Phonon renormalisation and damping of driven quantum-dot Rabi oscillations

Model and conventions

A quantum dot has a ground state |G⟩ and one exciton state |X⟩. Write P = |X⟩⟨X|, σ₊ = |X⟩⟨G|, σ₋ = |G⟩⟨X|, σ_x = σ₊ + σ₋, σ_y = −i(σ₊ − σ₋) and σ_z = 2P − 1. A classical field of constant amplitude drives the transition. In the frame rotating at the drive frequency, and in the rotating-wave approximation,

H/ħ = ΔP + (Ω/2)σ_x + Σ_q ω_q b_q†b_q + P Σ_q λ_q (b_q + b_q†).   (1)

Δ is the exciton frequency minus the drive frequency. Ω > 0 is the bare Rabi frequency: without phonons and at Δ = 0, a dot starting in |G⟩ has the exciton population sin²(Ωt/2). All frequencies are angular.

The operator b_q annihilates a phonon of wave vector q and frequency ω_q. The couplings λ_q are real. The phonons are harmonic and thermal at a temperature T > 0. Put

θ = k_BT/ħ,   n(ω) = 1/[exp(ω/θ) − 1],   so that 2n + 1 = coth(ω/2θ).

The spectral density is defined without a factor π:

J(ω) = Σ_q λ_q² δ(ω − ω_q).

Frequency integrals run from 0 to ∞. "Second order" means second order in the λ_q, which is first order in J.

Problem 1. The spectral density

The dot sits in an isotropic elastic medium of mass density ρ_m and volume V, with longitudinal phonons ω_q = vq. A dilation ∇·u shifts the band gap by D∇·u. Electron and hole have the same probability density (πL²)^(−3/2) exp(−r²/L²). Find J(ω).

Solution. A mode has the zero-point displacement √(ħ/2ρ_mVω_q), and its dilation is q times larger. Averaging exp(iq·r) over the Gaussian density gives exp(−q²L²/4). With the phase absorbed in b_q,

ħλ_q = D √(ħq/2ρ_mVv) exp(−q²L²/4).

Replace Σ_q by (V/2π²)∫q² dq. The delta function sets q = ω/v and supplies a factor 1/v:

J(ω) = αω³ exp(−ω²/ω_c²),   α = D²/(4π²ħρ_m v⁵),   ω_c = √2 v/L.   (2)

Two powers of ω come from the density of modes and one from λ_q². The cutoff comes from the form factor: a dilation with a wavelength much shorter than L averages out over the dot.

All numbers below belong to a model semiconductor dot with the assumed parameters D = 8 eV, ρ_m = 5000 kg/m³, v = 5000 m/s and L = 4 nm. They give α = 0.0253 ps² and ω_c = 1.77 ps⁻¹, or ħω_c = 1.16 meV.

Problem 2. The polaron transformation

Remove the last term of (1) with the unitary operator

U = exp(PS) = |G⟩⟨G| + P exp(S),   S = Σ_q (λ_q/ω_q)(b_q† − b_q).

Solution. S is anti-Hermitian, and [S, b_q] = −λ_q/ω_q is a number. The commutator series therefore stops after one step:

U b_q U† = b_q − (λ_q/ω_q)P,   UPU† = P,   Uσ₊U† = σ₊ exp(S).

Insert these in (1) and use P² = P. The terms linear in b_q and b_q† cancel. The phonon energy leaves +Pλ_q²/ω_q per mode and the coupling leaves −2Pλ_q²/ω_q. Hence H_P = UHU† is

H_P/ħ = (Δ − Δ_p)P + (Ω/2)[σ₊ exp(S) + σ₋ exp(−S)] + Σ_q ω_q b_q†b_q,   (3)

with the polaron shift

Δ_p = ∫ J(ω)/ω dω = (√π/4) αω_c³.

For the model dot ħΔ_p = 0.0407 meV. From here on the drive is resonant with the shifted line: Δ = Δ_p.

The phonons now appear in the drive term: each optical transition also displaces the lattice. Two properties of U are needed later. It commutes with P, so the exciton population is the same in both frames. It leaves |G⟩ with thermal phonons unchanged, so this initial state is a product state in both frames.

Problem 3. The renormalised Rabi frequency

Split (3) into its thermal average and a fluctuation of zero mean. Find the correlation functions of the fluctuation.

Solution. Let ⟨…⟩ be the thermal average over free phonons, and S(t) the freely evolving operator. From ⟨b_q†b_q⟩ = n and ⟨b_q b_q†⟩ = n + 1 follows ⟨S(t)S(0)⟩ = −φ(t), where

φ(t) = ∫ [J(ω)/ω²] [(n + 1) exp(−iωt) + n exp(iωt)] dω.   (4)

Both weights are positive, so |φ(t)| ≤ φ(0).

For an operator Y linear in b_q and b_q†, Wick's theorem in a thermal state gives ⟨exp Y⟩ = exp(⟨Y²⟩/2). Therefore

B = ⟨exp(±S)⟩ = exp[−φ(0)/2],   φ(0) = ∫ [J(ω)/ω²] coth(ω/2θ) dω.   (5)

The square bracket in (3) equals σ_x cosh S + iσ_y sinh S. Its average is Bσ_x. So H_P = H₀ + W, with

H₀/ħ = (Ω_r/2)σ_x + Σ_q ω_q b_q†b_q,   Ω_r = BΩ,   (6)

W/ħ = (Ω/2)(σ_x B_x + σ_y B_y),   B_x = cosh S − B,   B_y = i sinh S.

B_x and B_y are Hermitian and have zero mean. The Baker–Campbell–Hausdorff formula and Wick's theorem give

⟨exp[S(t)] exp[±S(0)]⟩ = B² exp[∓φ(t)],

and the same with the sign of S reversed in both factors. Combining the four products,

⟨B_x(t)B_x(0)⟩ = B²[cosh φ(t) − 1],   ⟨B_y(t)B_y(0)⟩ = B² sinh φ(t).   (7)

The mixed correlations are odd in S and vanish.

B is the thermally averaged overlap of the undisplaced and displaced lattice states. It does not depend on Ω. It lies between 0 and 1, and it falls as T rises because coth(ω/2θ) grows with θ. Replacing the coth by 1 or by 2θ/ω gives the two limits

φ(0) ≈ αω_c²/2 for θ ≪ ω_c,   φ(0) ≈ √π αθω_c for θ ≫ ω_c.   (8)

Zero-point motion thus keeps B below 1 as T → 0. For the model dot that limit is B = 0.980. The full integral (5) gives:

T = 2 K:   φ(0) = 0.0447,   B = 0.978
T = 5 K:   φ(0) = 0.0655,   B = 0.968
T = 10 K:   φ(0) = 0.111,   B = 0.946

Problem 4. Relaxation of the dressed states

The dot part of H₀ has the eigenstates |±⟩ = (|X⟩ ± |G⟩)/√2, with energies ±ħΩ_r/2. Find the phonon-induced rates between them under these premises:

(a) Weak coupling, φ(0) ≪ 1. W is treated to second order, and Ω_r is kept unexpanded.
(b) Markov condition. The rates are small compared with ω_c and θ, the frequency scales of the cutoff and of the thermal factor.
(c) Secular condition. The rates are small compared with Ω_r.

Solution. σ_x is diagonal in the dressed basis. Its partner B_x makes the splitting fluctuate and causes no transitions. By (7) its correlation function begins with B²φ²/2, which is of fourth order in λ_q. It drops out under (a).

σ_y has zero diagonal elements, and |⟨−|σ_y|+⟩| = 1. The golden rule, written with the correlation function (7), gives the downward and upward rates

Γ↓ = (Ω_r²/4) ∫ exp(+iΩ_r t) sinh φ(t) dt,
Γ↑ = (Ω_r²/4) ∫ exp(−iΩ_r t) sinh φ(t) dt.

The time integrals run over the whole real axis. The factor B² of (7) has combined with Ω² to give Ω_r².

Under (a), sinh φ is replaced by φ. Insert (4). Each time integral gives 2πδ(ω − Ω_r), from the term with n + 1 in Γ↓ and from the term with n in Γ↑. The factor 1/ω² cancels Ω_r²:

Γ↓ = (π/2) J(Ω_r)[n(Ω_r) + 1],   Γ↑ = (π/2) J(Ω_r) n(Ω_r).   (9)

These describe emission and absorption of one phonon of energy ħΩ_r. Their ratio is Γ↑/Γ↓ = exp(−Ω_r/θ), which is detailed balance. Their sum is

Γ₁ = (π/2) J(Ω_r) coth(ħΩ_r/2k_BT).   (10)

Check in the untransformed frame. In (1) the phonons couple to P, and ⟨−|P|+⟩ = 1/2. The golden rule gives the emission rate 2π(1/2)² J(Ω)[n(Ω) + 1]. This is (9) with Ω in place of Ω_r, and the two differ at fourth order in λ_q.

Problem 5. When the oscillation frequency is BΩ

W also shifts the dressed levels. Find the second-order change Λ of their splitting, and examine slow and fast driving.

Solution. The replacement of B² sinh φ by B²φ amounts to B_y → iBS. The matrix element for emitting a phonon q then has the modulus ħ(Ω_r/2)(λ_q/ω_q)√(n + 1). For absorption, √n replaces √(n + 1). Second-order perturbation theory gives the level shifts

δE_±/ħ = (Ω_r²/4) PV∫ [J(ω)/ω²] [(n + 1)/(±Ω_r − ω) + n/(±Ω_r + ω)] dω,

where PV denotes the principal value. Define f(ω) = [J(ω)/ω²] coth(ω/2θ), so that φ(0) = ∫f dω. Subtracting the two shifts,

Λ = (Ω_r³/2) PV∫ f(ω)/(Ω_r² − ω²) dω.   (11)

The splitting is Ω′ = Ω_r + Λ. Since PV∫ dω/(Ω_r² − ω²) = 0, the pole can be subtracted:

Λ/Ω_r = (Ω_r²/2) ∫ [f(ω) − f(Ω_r)]/(Ω_r² − ω²) dω.   (12)

Slow driving. For T > 0 the function f is smooth and even in ω. The integral in (12) therefore has a finite limit as Ω_r → 0, and Λ/Ω_r vanishes as Ω_r². For θ ≫ ω_c, f ≈ 2αθ exp(−ω²/ω_c²). The integral of [1 − exp(−u²)]/u² over u > 0 is √π, so with (8)

Λ/Ω_r ≈ φ(0)(Ω_r/ω_c)²   for Ω_r ≪ ω_c ≪ θ.

This is smaller than the reduction 1 − B ≈ φ(0)/2 by the factor 2(Ω_r/ω_c)². A slowly driven dot oscillates at BΩ.

Fast driving. For Ω_r ≫ ω_c, the denominator in (11) is close to Ω_r² wherever f has weight. Then Λ ≈ Ω_r φ(0)/2 and

Ω′ ≈ Ω[1 − φ(0)/2][1 + φ(0)/2].

To second order this is Ω. Driving far above the cutoff removes the renormalisation.

Problem 6. The Rabi envelope

The dot starts in |G⟩ with thermal phonons. Find the exciton population P_X(t) under premises (a) to (c).

Solution. Under these premises the dot's density matrix ρ in the polaron frame obeys a Lindblad equation. Its Hamiltonian is ħΩ′σ_x/2, and its jump operators are √Γ↓ |−⟩⟨+| and √Γ↑ |+⟩⟨−|. In the dressed basis,

dρ₊₊/dt = −Γ↓ρ₊₊ + Γ↑ρ₋₋,   ρ₊₊ + ρ₋₋ = 1,

dρ₊₋/dt = −[iΩ′ + (Γ↓ + Γ↑)/2] ρ₊₋.

The factor 1/2 arises because ρ₊₋ contains one amplitude of each dressed state. Each amplitude decays at half the rate at which its state is left.

The initial state |G⟩ = (|+⟩ − |−⟩)/√2 has ρ₊₊ = ρ₋₋ = 1/2 and ρ₊₋ = −1/2. With (Γ↓ − Γ↑)/Γ₁ = tanh(Ω_r/2θ), the solution is

ρ₊₊ − ρ₋₋ = −tanh(Ω_r/2θ) [1 − exp(−Γ₁t)],

ρ₊₋ = −(1/2) exp(−iΩ′t − Γ₁t/2).

Since |X⟩ = (|+⟩ + |−⟩)/√2, the exciton population is 1/2 + Re ρ₊₋. By Problem 2 it is the same in the original frame:

P_X(t) = (1/2)[1 − exp(−Γ₁t/2) cos Ω′t].   (13)

The dressed populations relax to thermal equilibrium at the rate Γ₁. The Rabi oscillation is the beat between the two dressed states, and its envelope decays at Γ₁/2. At long times P_X tends to 1/2, whatever the temperature, because each dressed state is half exciton.

Problem 7. Damping against drive strength

Find the form of Γ₁ for slow driving, and locate its maximum as a function of Ω_r.

Solution. Insert (2) in (10) and put x = Ω_r/2θ:

Γ₁ = παθΩ_r² · x coth x · exp(−Ω_r²/ω_c²).

The last two factors tend to 1 as Ω_r → 0. Hence

Γ₁ ≈ πα(k_BT/ħ)Ω_r²   for Ω_r ≪ θ and Ω_r ≪ ω_c.   (14)

The explicit factor T comes from the phonon occupation; a further temperature dependence enters through B in Ω_r. At fixed T the rate is proportional to the drive intensity. The number of Rabi periods within the envelope time 2/Γ₁ is Ω_r/(πΓ₁) = 1/(π²αθΩ_r). In this range a stronger drive gives fewer oscillations before they fade.

For θ ≪ Ω_r ≪ ω_c the coth is close to 1. Spontaneous phonon emission then gives Γ₁ ≈ (π/2)αΩ_r³.

For the maximum, take the logarithmic derivative, with y = Ω_r/θ:

d ln Γ₁/d ln Ω_r = 3 − 2Ω_r²/ω_c² − y/sinh y.   (15)

The last fraction lies between 0 and 1. So Γ₁ rises for Ω_r < ω_c and falls for Ω_r > √(3/2) ω_c, and its maximum lies between these two values. It approaches the lower one at high temperature and the upper one at low temperature. The fall is the form factor of Problem 1: a phonon resonant with the dressed splitting becomes too short in wavelength to couple to the dot.

For the model dot at 10 K, the zero of (15) lies at Ω_r = 1.07 ω_c, or ħΩ_r = 1.24 meV. There Γ₁ = 138 ns⁻¹. At the same temperature:

ħΩ_r (meV) | Γ₁ from (10) (ns⁻¹) | Γ₁ from (14) (ns⁻¹) | envelope time 2/Γ₁ (ps)
0.1 | 2.38 | 2.40 | 839
0.5 | 51.2 | 59.9 | 39.0
1 | 127 | 240 | 15.7
2 | 70.6 | 959 | 28.3
2.5 | 24.0 | 1500 | 83.4

The last two rows lie beyond the maximum: the rate (10) falls while the quadratic law keeps rising. Premises (b) and (c) compare the rate (10) with ω_c, θ and Ω_r. In every row it is below one eighth of each.

The dressed splitting ħΩ_r is varied in the figure, which shows Γ₁ for the model dot at 10 K on logarithmic axes. The rate (10) follows the quadratic law (14) for slow driving, peaks at ħΩ_r = 1.24 meV and then falls with the form factor. Spontaneous emission alone, (π/2)J(Ω_r), is a small part of the rate for slow driving and supplies most of it once ħΩ_r is well above k_BT = 0.86 meV.

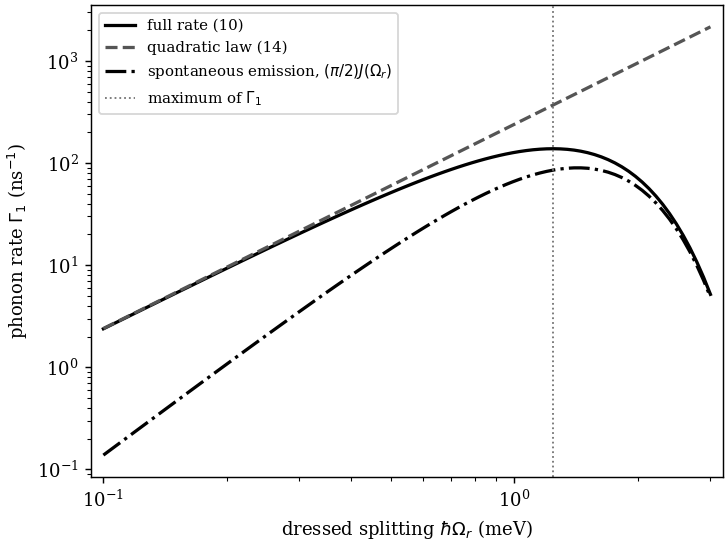

Problem 8. From a classical drive to a cavity vacuum

Replace the drive by one cavity mode with annihilation operator a and coupling ħg(σ₊a + σ₋a†). The mode is resonant with the polaron-shifted line. The photon number decays at the rate κ, and the exciton population decays into other optical modes at the rate γ. No light enters from outside. Find the vacuum Rabi splitting, and find P_X(t) for a start with one photon and the dot in |G⟩.

Solution. The Hamiltonian conserves P + a†a. With one excitation the states are |X,0⟩ and |G,1⟩, where the second label is the photon number. The coupling between them is ħg, and the phonons couple to the first. In the frame rotating at the cavity frequency this is (1) with Ω = 2g.

Problems 2 to 7 carry over. The coupling is reduced from g to Bg. The dressed states are the polaritons (|X,0⟩ ± |G,1⟩)/√2. For slow driving in the sense of Problem 5, Λ is dropped, and their splitting is

Ω_r = 2Bg.   (16)

Phonons transfer population between the polaritons with

Γ₁ = (π/2) J(2Bg) coth(ħBg/k_BT) ≈ 4πα(k_BT/ħ)B²g²,   (17)

where the last form needs 2Bg ≪ θ and 2Bg ≪ ω_c.

A loss event leads to |G,0⟩, from which nothing returns. Within the one-excitation space the losses add −(Kρ + ρK)/2 to dρ/dt, with K = γP + κa†a. K commutes with U, so it is the same in the polaron frame.

First leave out the phonon rates. The two amplitudes then evolve with a matrix whose diagonal elements are −iγ/2 and −iκ/2 and whose off-diagonal elements are Bg. Its eigenvalues are

ω_± = −i(κ + γ)/4 ± √[B²g² − (κ − γ)²/16].   (18)

Their real parts differ when 4Bg > |κ − γ|. The bare coupling needed to split them is thus raised by the factor 1/B.

Now include the phonon rates, and take |κ − γ| ≪ 4Bg. In the one-excitation space K = (κ + γ)/2 + (γ − κ)σ_z/2. The σ_z term is off-diagonal in the polariton basis and drops out in the secular approximation. The constant term multiplies ρ by exp[−(κ + γ)t/2]. From (13),

P_X(t) = (1/2) exp[−(κ + γ)t/2] [1 − exp(−Γ₁t/2) cos(2Bgt)].   (19)

The oscillating term decays at the rate (κ + γ + Γ₁)/2.

Problem 9. A dot in a micropillar

Place the model dot at the field maximum of a micropillar mode, with its dipole along the field. The phonons remain those of Problem 1. The assumed parameters of the model pillar are:

photon energy ħω_cav = 1.3 eV
relative permittivity at the dot ε = 12, without dispersion
mode volume V_m = 0.2 µm³
quality factor Q = ω_cav/κ = 50000
transition dipole d = e × 0.8 nm
exciton decay rate γ = 1 ns⁻¹

V_m is the integral of ε|E|² over the mode, divided by its value at the dot. The cavity is kept on resonance at each temperature. Find the splitting and the phonon damping at 2, 5 and 10 K.

Solution. The zero-point energy of the mode fixes the vacuum field at the dot, E_vac = √(ħω_cav/2ε₀εV_m). Then

ħg = dE_vac = 0.0560 meV.

The bare splitting is 2ħg = 0.1120 meV. The photon loss rate is κ = 39.5 ns⁻¹. Equations (5), (16) and the first form of (17) give:

T (K) | B | splitting 2ħBg (meV) | Γ₁ (ns⁻¹) | Γ₁/2 (ns⁻¹)
2 | 0.978 | 0.1095 | 0.589 | 0.295
5 | 0.968 | 0.1084 | 1.40 | 0.702
10 | 0.946 | 0.1060 | 2.67 | 1.34

At 10 K the small parameters of the derivation are

φ(0) = 0.111,   2Bg/ω_c = 0.091,   2Bg/θ = 0.12,
Γ₁/(2Bg) = 0.017,   |κ − γ|/(4Bg) = 0.12.

The quadratic form of (17) gives 2.69 ns⁻¹, within one percent of the tabulated rate.

Three effects change the splitting at this temperature. The factor B lowers it by 5.4 %. The losses, by (18), lower it by a further 0.72 %. The shift (12) raises it by 0.079 %. The lattice overlap B is the largest of the three.

The photon is transferred to the dot in half a vacuum Rabi period, t = π/(2Bg) = 19.5 ps. At that time (19) gives P_X = 0.66. Solving the Lindblad equation with the σ_z part of K retained gives 0.67.

The oscillating term decays at (κ + γ + Γ₁)/2 = 21.6 ns⁻¹. Phonons supply 6.2 % of this rate, and photon loss supplies most of it. In this model pillar, warming from 2 K to 10 K lowers the vacuum Rabi splitting 2ħBg from 0.1095 meV to 0.1060 meV and multiplies the phonon damping by 4.5.